Question: Why does a change of topological index force zeros of the Loschmidt amplitude?

A two-band system starts in the ground state of H₀ = d₀(k)·σ, and at t = 0 the Hamiltonian is switched suddenly to H₁ = d₁(k)·σ. Why must the return amplitude vanish at certain times if the winding number (1D) or the modulus of the Chern number (2D) differs between H₀ and H₁? What becomes non-analytic at those times, and what jumps? I would like to see it worked out for a Kitaev chain in which both the pairing and the chemical potential are quenched.

Answer:

PREMISES AND NOTATION

The vectors d₀(k) and d₁(k) are real, smooth and periodic in k, and nonzero for every k (both Hamiltonians are gapped). In 1D they lie in one common plane. Write n₀ = d₀/|d₀|, n₁ = d₁/|d₁|, ω(k) = |d₁(k)|/ħ and a(k) = n₀(k)·n₁(k). The initial state fills the lower level of d₀·σ at each k. Since both Hamiltonians are diagonal in k, the return amplitude is a product, G(t) = ∏ₖ Gₖ(t).

1. THE AMPLITUDE AT ONE MOMENTUM

Because (n₁·σ)² = 1, the exponential series gives

exp(−i d₁·σ t/ħ) = cos ωt − i (n₁·σ) sin ωt.

The lower level of d₀·σ has the projector (1 − n₀·σ)/2, hence ⟨σ⟩ = −n₀. Therefore

Gₖ(t) = cos ωt + i a(k) sin ωt.

A zero needs cos ωt = 0. Then sin ωt = ±1, so a(k) = 0 is needed as well. Zeros thus occur at momenta k* with d₀(k*)·d₁(k*) = 0, at the times

tₙ = (n + 1/2) πħ/|d₁(k*)|,  n = 0, 1, 2, …

2. WHY TOPOLOGY FORCES k*

One dimension. Let φ₀(k) and φ₁(k) be continuous polar angles of d₀ and d₁ in their plane, and ν₀ and ν₁ the winding numbers. The difference δ = φ₁ − φ₀ changes by 2π(ν₁ − ν₀) across the zone. By the intermediate value theorem it passes through at least 2|ν₁ − ν₀| values of the form π/2 + mπ. At each of them a = cos δ = 0. So ν₁ ≠ ν₀ forces at least 2|ν₁ − ν₀| momenta k* in the full zone.

Example: the SSH chain, d = (v + w cos k, w sin k, 0). Here

d₀·d₁ = v₀v₁ + w₀w₁ + (v₀w₁ + w₀v₁) cos k,

so cos k* = −(v₀v₁ + w₀w₁)/(v₀w₁ + w₀v₁). The identity

(v₀w₁ + w₀v₁)² − (v₀v₁ + w₀w₁)² = −(v₀² − w₀²)(v₁² − w₁²)

shows that |cos k*| < 1 when the quench crosses |v| = |w|.

Two dimensions. Let C[n] = (1/4π) ∫ n·(∂ₓn × ∂ᵧn) d²k, the integer whose modulus is that of the Chern number. Suppose a(k) had no zero. The zone is connected, so a would have one sign.

• If a > 0, the vector (1 − s)n₀ + s n₁ has squared length (1 − s)² + s² + 2s(1 − s)a > 0 for 0 ≤ s ≤ 1. After normalisation it deforms n₀ continuously into n₁. An integer cannot change continuously, so C[n₀] = C[n₁].
• If a < 0, the same argument deforms n₀ into −n₁. The integrand of C is cubic in n, so C[−n₁] = −C[n₁] and C[n₀] = −C[n₁].

Either way |C[n₀]| = |C[n₁]|. A change of |C| therefore forces a zero of a(k). A change of sign of C does not: for d₁ = −d₀ one has a = −1 and |Gₖ| = 1 at all times.

3. THE KITAEV CHAIN

Take N sites (N even), antiperiodic boundary conditions, J > 0 and real Δ ≠ 0:

H = Σⱼ [ −J(c†ⱼcⱼ₊₁ + h.c.) + Δ(cⱼcⱼ₊₁ + h.c.) − μ(c†ⱼcⱼ − 1/2) ].

Insert cⱼ = N^(−1/2) Σₖ exp(ikj) cₖ. The hopping and chemical potential give (−2J cos k − μ)c†ₖcₖ. In the pairing term, anticommutation keeps the part odd in k, giving 2iΔ sin k c₋ₖcₖ + h.c. for each k > 0. With Ψₖ = (cₖ, c†₋ₖ)ᵀ the constants cancel, and

H = Σ_{0<k<π} Ψ†ₖ (d·σ) Ψₖ,  d = (0, 2Δ sin k, −2J cos k − μ).

In the basis {c†ₖc†₋ₖ|0⟩, |0⟩} this operator is the matrix d·σ itself. The two states with one fermion in the pair (k, −k) have energy 0, above −|d|. The ground state is thus a product of lower levels of d·σ, and section 1 applies with k restricted to (0, π).

The curve d(k) is an ellipse. It encloses the origin when |μ| < 2J and does not when |μ| > 2J. With the angle measured from the z axis towards the y axis, ν = −sgn Δ in the first case and ν = 0 in the second.

Quench (μ₀, Δ₀) → (μ₁, Δ₁) at fixed J. With x = cos k,

d₀·d₁ = F(x) = 4(J² − Δ₀Δ₁)x² + 2J(μ₀ + μ₁)x + μ₀μ₁ + 4Δ₀Δ₁,

F(1) = (2J + μ₀)(2J + μ₁),  F(−1) = (2J − μ₀)(2J − μ₁).

Hence F(1)F(−1) = (4J² − μ₀²)(4J² − μ₁²). It is negative when the quench crosses |μ| = 2J. A polynomial of degree at most two with opposite signs at ±1 has exactly one root between them, and that root is simple. So there is one k* in (0, π), and

a′ = da/dk at k* = −sin k* F′(cos k*)/(|d₀||d₁|) ≠ 0.

The rest of the derivation treats this case.

4. WHAT IS NON-ANALYTIC: A KINK IN THE RATE FUNCTION

Momenta are spaced by 2π/N, so for N → ∞ and t ≠ tₙ

λ(t) = −lim (1/N) ln|G(t)|² = −(1/2π) ∫₀^π ln|Gₖ(t)|² dk,

dλ/dt = −(1/π) ∫₀^π Re(∂ₜGₖ/Gₖ) dk.

Put q = k − k*, τ = t − tₙ, ω = ω(k*) and b = tₙ ω′(k*). To first order

Gₖ = −(−1)ⁿ [ωτ + (b − ia′)q].

Since a′ ≠ 0 and ω > 0, the modulus of the bracket is at least a constant times |q| + |τ|. Replacing ∂ₜGₖ/Gₖ by ω/[ωτ + (b − ia′)q] near the zero therefore makes a bounded error. By dominated convergence its integral has the same limit for τ → 0⁺ and τ → 0⁻. Any jump comes from the replaced form, integrated over |q| < K. Adding the contributions of q and −q and setting q = |τ|u gives, as τ → 0,

sgn τ ∫₀^∞ 2ω² du/(ω² + g²u²) = sgn τ · πω/g,  g = |a′| + ib sgn a′,

because −(b − ia′)² = (a′ + ib)² = g². The real part is sgn τ · πω|a′|/(a′² + b²). Subtracting the two sides,

dλ/dt(tₙ⁺) − dλ/dt(tₙ⁻) = −2ω|a′|/(a′² + b²).

This is nonzero, so λ(t) has a kink at every tₙ. That is the dynamical phase transition.

5. WHAT JUMPS: THE WINDING OF THE PANCHARATNAM PHASE

The dynamical phase is −⟨d₁·σ⟩t/ħ = aωt. The Pancharatnam geometric phase is what remains: φ_G(k, t) = arg Gₖ − aωt. At k = 0 and k = π both vectors lie along z, so a = ±1, Gₖ = exp(iaωt), and φ_G = 0 modulo 2π. Consequently

ν_D(t) = (1/2π) ∫₀^π ∂ₖφ_G dk

is an integer. It is constant while no Gₖ vanishes, and it is 0 at t = 0 because Gₖ = 1.

Near a zero, divide out the constant factor (−1)ⁿ:

Gₖ ∝ −(ωτ + bq) + ia′q.

As q runs through 0, this crosses the real axis at −ωτ. For τ < 0 it crosses the positive half, and the phase changes by +π sgn a′. For τ > 0 it crosses the negative half, and the phase changes by −π sgn a′. These values hold for a window much wider than |τ|. Outside the window the phase is continuous in time. Thus at each tₙ

Δν_D = −sgn a′.

6. NUMERICAL ILLUSTRATION

Take a model chain with these assumed parameters:

J = 1 meV
before: μ₀ = 3 meV, Δ₀ = 0.4 meV (|μ₀| > 2J, ν₀ = 0)
after: μ₁ = 1 meV, Δ₁ = 0.8 meV (|μ₁| < 2J, ν₁ = −1)

The root of F in (−1, 1) and the data at that momentum are

cos k* = −0.7031, k* = 0.7482 π
|d₁(k*)| = 1.208 meV
a′ = −1.452

The first critical times follow from tₙ = (n + 1/2)πħ/|d₁(k*)|:

t₀ = 0.8558 ps
t₁ = 3t₀ = 2.567 ps

At t₀, b = −0.7558, and the slope dλ/dt drops by 1.989 ps⁻¹. Since a′ < 0, ν_D rises by one at each critical time: it is 0 before t₀, 1 between t₀ and t₁, and 2 between t₁ and t₂.

The scalar product a(k) = n₀(k)·n₁(k) is plotted across (0, π) for this quench and for one that ends at μ₁ = 2.5 meV, still in the phase with ν = 0; both have J = 1 meV, μ₀ = 3 meV, Δ₀ = 0.4 meV and Δ₁ = 0.8 meV. When the quench crosses |μ| = 2J, a(k) runs from 1 to −1 and must vanish at k*. Within the same phase it returns to 1 and here stays positive, so no Gₖ vanishes.

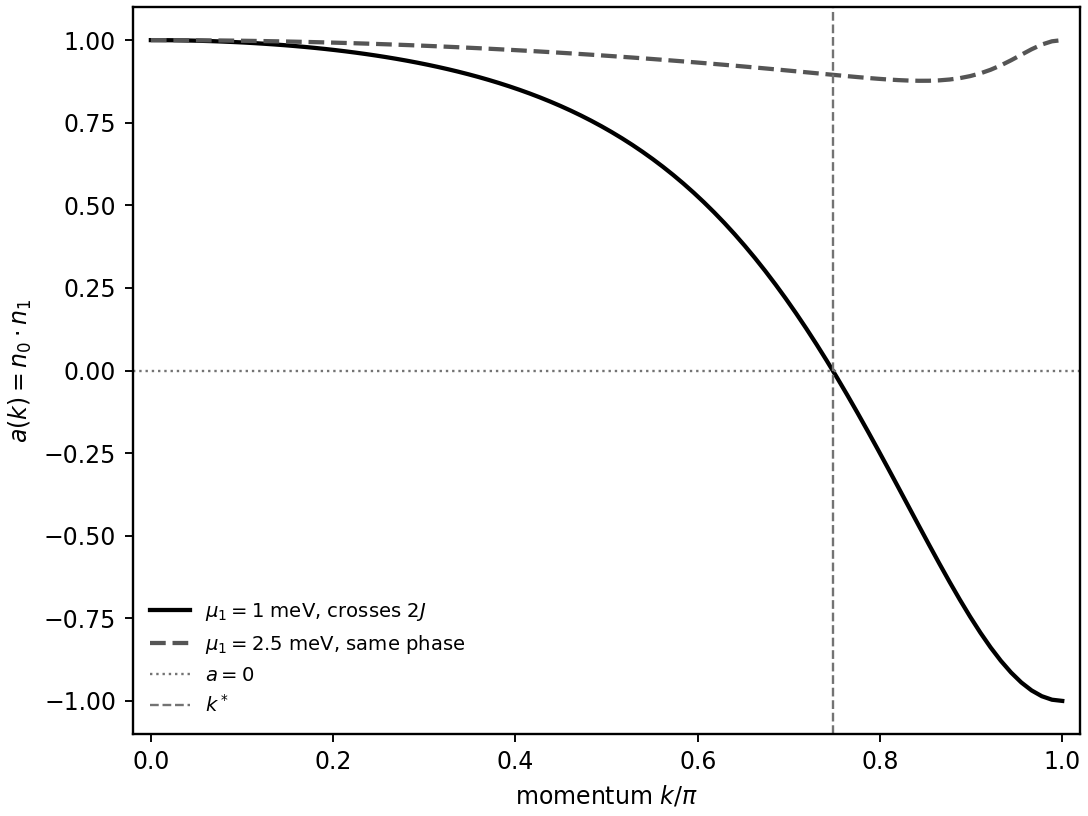

